# Effective dipole of a stretched Si–N bond

## The problem

A model film of the silicon nitride kind, Si₃N₄, contains Si–N bonds aligned with the electric field. One silicon ion of effective charge $+z^*e$ moves along the bond axis. Its nitrogen partner stays fixed at the origin. The field points from nitrogen to silicon, so it stretches the bond. The potential energy of the bond has the Mie–Grüneisen form

$$U(r)=U_B\,\frac{n(r_0/r)^m-m(r_0/r)^n}{m-n},\qquad m>n>0 .$$

The bond and film parameters are assumed, so the results belong to this model.

| Quantity | Value | Status |
|---|---|---|
| Repulsive exponent $m$ | 9 | assumed |
| Attractive exponent $n$ | 2 | assumed |
| Bond energy $U_B$ | 2.5 eV | assumed |
| Equilibrium length $r_0$ | 0.17 nm | assumed |
| Effective charge number $z^*$ | 1.2 | assumed |
| Relative permittivity $k$ | 7 | assumed |
| Local-field factor $L$ | 1/3 | assumed |
| Temperature $T$ | 400 K | given |
| Macroscopic fields $E_1$, $E_2$ in the film | 0.7 V/nm, 0.8 V/nm | given |

Here $e$ is the positive elementary charge. Dipoles are quoted in $e\,$nm, so that a dipole in $e\,$nm times a field in V/nm is an energy in eV.

**Find**

1. the maximum restoring force of the bond;
2. the effective dipole $p_{\rm eff}$, if the barrier to bond breakage falls linearly with field from $U_B$ to zero, reaching zero when the field force equals that maximum;
3. the barrier at $E_2$, and the factor by which the time to breakdown shrinks between $E_1$ and $E_2$;
4. the same barrier and factor from the tilted potential itself, without the linear premise.

For the times, bonds break independently at the rate $\nu\exp(-B/k_BT)$, where $B$ is the barrier and $\nu$ does not depend on field. Breakdown occurs when a fixed fraction of the bonds has broken.

## Step 1: Find the restoring force

**Predict.** At which length does the force vanish, and what is the energy there?

Differentiate $U$ and write $y=r_0/r$. The inward restoring force has the magnitude

$$\frac{dU}{dr}=\frac{U_B}{r_0}\,\frac{mn}{m-n}\left(y^{n+1}-y^{m+1}\right)$$

for a stretched bond. It vanishes at $y=1$, which is $r=r_0$, and there $U=-U_B$. As $r\to\infty$ the energy tends to zero, so $U_B$ is the energy needed to separate the ions without a field.

**Predict.** The force is zero at $r_0$ and again at infinite separation. What must happen in between?

It is positive in between, so it passes through a maximum. Setting the derivative with respect to $y$ to zero gives

$$(n+1)y^n=(m+1)y^m,\qquad y_m=\left(\frac{n+1}{m+1}\right)^{1/(m-n)} .$$

This is the one positive solution with finite, nonzero $y$. The maximum force is therefore

$$F_{\max}=\eta\,\frac{U_B}{r_0},\qquad \eta=\frac{mn}{m-n}\left(y_m^{\,n+1}-y_m^{\,m+1}\right).$$

The condition for $y_m$ also gives $y_m^{m+1}=y_m^{n+1}(n+1)/(m+1)$. Insert this to shorten the result:

$$\eta=\frac{mn}{m+1}\,y_m^{\,n+1}.$$

For $m=9$ and $n=2$, $y_m=(3/10)^{1/7}=$ 0.842 and $\eta=$ 1.07. The bond then has the length $r_0/y_m=$ 0.202 nm, and

$$F_{\max}=1.07\times\frac{2.5\ \mathrm{eV}}{0.17\ \mathrm{nm}}=15.8\ \mathrm{eV/nm}.$$

## Step 2: Find the field at the ion

**Predict.** Is the force on the ion simply $z^*eE$, with $E$ the macroscopic field?

The polarised surroundings add to it. In SI units the polarisation is $P=\varepsilon_0(k-1)E$, and the local field is

$$E_{\rm loc}=E+\frac{LP}{\varepsilon_0}=\lambda E,\qquad \lambda=1+L(k-1).$$

The value $L=1/3$ follows from Lorentz's construction. Cut a sphere around the ion, and suppose that the ions inside it give no net field at its centre. The bound charge on the cavity wall then contributes

$$\frac{P}{4\pi\varepsilon_0}\int\cos^2\theta\,d\Omega=\frac{P}{3\varepsilon_0}.$$

With $k=$ 7, $\lambda=$ 3.00. The force that stretches the bond is $F=z^*e\lambda E$, taken as uniform along the path of the ion.

## Step 3: Turn the force into a dipole

The linear premise reads

$$B_{\rm lin}(E)=U_B-p_{\rm eff}E .$$

It reaches zero at a critical field $E_c$, where the field force equals the maximum restoring force:

$$z^*e\lambda E_c=\eta\,\frac{U_B}{r_0}.$$

**Predict.** If $U_B$ doubles while the other parameters stay fixed, does $p_{\rm eff}$ double, halve or stay the same?

Since $p_{\rm eff}=U_B/E_c$,

$$\boxed{p_{\rm eff}=\frac{z^*e\,r_0\,[1+L(k-1)]}{\eta}}$$

The bond energy has cancelled. A doubled $U_B$ doubles $E_c$ and leaves $p_{\rm eff}$ unchanged.

Now insert the data:

$$p_{\rm eff}=\frac{1.2\times e\times 0.17\ \mathrm{nm}\times 3.00}{1.07}=0.570\ e\,\mathrm{nm}.$$

This equals 27.4 debye. The critical field is

$$E_c=\frac{U_B}{p_{\rm eff}}=\frac{2.5\ \mathrm{eV}}{0.570\ e\,\mathrm{nm}}=4.39\ \mathrm{V/nm}.$$

**Predict.** Suppose the attraction had $n=1$ instead, with all other parameters unchanged. Would the dipole grow or shrink?

The exponents enter through $\eta$ alone:

| $(m,n)$ | $\eta$ | $p_{\rm eff}$ ($e\,$nm) | $E_c$ (V/nm) |
|---|---|---|---|
| (9, 2) | 1.07 | 0.570 | 4.39 |
| (9, 1) | 0.602 | 1.02 | 2.46 |

The maximum force is smaller for $n=1$, so a smaller field removes the barrier and the dipole is larger.

## Step 4: Find the barrier and the time ratio

At $E_2=$ 0.8 V/nm the linear premise gives

$$B_{\rm lin}=2.5\ \mathrm{eV}-(0.570\ e\,\mathrm{nm})(0.8\ \mathrm{V/nm})=2.04\ \mathrm{eV}.$$

Let $N$ be the number of intact bonds and $N_0$ its initial value. At constant field and temperature,

$$\frac{dN}{dt}=-\nu e^{-B/k_BT}N .$$

If breakdown occurs when the intact fraction has fallen to $f_c$, integration gives

$$t_{\rm BD}=\frac{\ln(1/f_c)}{\nu}\,e^{B/k_BT}.$$

**Predict.** Which of $f_c$, $\nu$ and $U_B$ must be known to compare the times at two fields under the linear premise?

None of them. The prefactor and $U_B$ cancel in the ratio:

$$\frac{t_{\rm BD}(E_1)}{t_{\rm BD}(E_2)}=\exp[\gamma(E_2-E_1)],\qquad \gamma=\frac{p_{\rm eff}}{k_BT}.$$

At 400 K, $k_BT=$ 0.0345 eV and $\gamma=$ 16.5 nm/V. Raising the field from 0.7 V/nm to 0.8 V/nm shortens the time to breakdown by a factor of 5.22.

## Step 5: Test the linear premise

The potential also fixes a barrier at each intermediate field. Subtract the work of the field force to obtain the tilted potential

$$W(r)=U(r)-Fr .$$

For $0<F<F_{\max}$, the condition $U'(r)=F$ has two solutions. The inner one, $r_i$, lies on the rising side of the force curve and is a minimum of $W$. The outer one, $r_o$, lies on the falling side and is a maximum. The barrier is

$$B(F)=U(r_o)-U(r_i)-F(r_o-r_i).$$

**Predict.** Does this barrier lie above or below the straight line between its end points?

Differentiate with respect to $F$. The terms from the motion of $r_i$ and $r_o$ cancel, because $U'=F$ at both points. What remains is

$$\frac{dB}{dF}=-(r_o-r_i).$$

As $F$ grows, $r_i$ moves outward and $r_o$ moves inward. The slope becomes less steep, so $B(F)$ is strictly convex.

Its end points are those of the linear rule. When $F\to0$, $r_o\to\infty$ and $F$ falls as $r_o^{-(n+1)}$, so $Fr_o\to0$ and $B\to U_B$. At $F_{\max}$ the two points merge and $B=0$. A strictly convex curve lies below its chord, so the tilted potential gives a lower barrier than the linear rule at every field between zero and $E_c$.

Step 5 compares the two barriers, plotted here against the macroscopic field for $m=9$, $n=2$, $U_B=$ 2.5 eV, $r_0=$ 0.17 nm, $z^*=$ 1.2, $k=$ 7 and $L=1/3$. The barrier of the tilted potential falls steeply at low field and flattens towards $E_c$, so it sags well below the straight line, also at the marked field $E_2$.

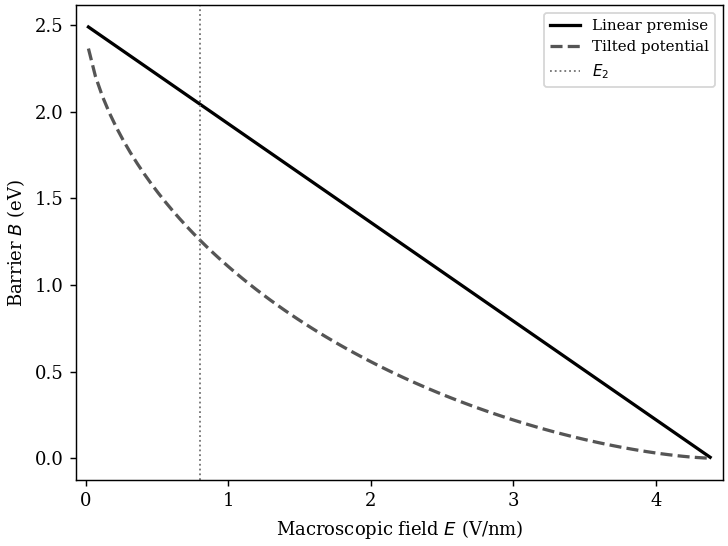

At $E_2$ the field force is 2.88 eV/nm. Solving $U'(r)=F$ numerically gives $r_i=$ 0.172 nm and $r_o=$ 0.401 nm. The two treatments compare as follows.

| Quantity | Linear premise | Tilted potential |
|---|---|---|
| Barrier at $E_2$ (eV) | 2.04 | 1.26 |
| $-dB/dE$ at $E_2$ ($e\,$nm) | 0.570 | 0.823 |
| $t_{\rm BD}(E_1)/t_{\rm BD}(E_2)$ | 5.22 | 12.0 |

**Predict.** The local slope differs from $p_{\rm eff}$. What, then, does $p_{\rm eff}$ represent in the tilted potential?

The slope with respect to the macroscopic field defines a local dipole

$$p_{\rm loc}(E)=-\frac{dB}{dE}=z^*e\lambda(r_o-r_i).$$

Its integral from zero field to $E_c$ is the whole barrier $U_B$. Hence

$$\frac{1}{E_c}\int_0^{E_c}p_{\rm loc}\,dE=\frac{U_B}{E_c}=p_{\rm eff}.$$

The effective dipole is the field average of the local dipole. Equivalently, $r_0/\eta=$ 0.158 nm is the average distance between the well and the barrier top over that range of force.

## Answers

1. The maximum restoring force is 15.8 eV/nm.
2. The effective dipole is 0.570 $e\,$nm.
3. Under the linear premise, the barrier at $E_2$ is 2.04 eV and the time to breakdown shrinks by a factor of 5.22.
4. With the tilted potential, the barrier is 1.26 eV and the factor is 12.0. For these parameters the linear premise overestimates the barrier at $E_2$ and underestimates the change in lifetime between the two fields.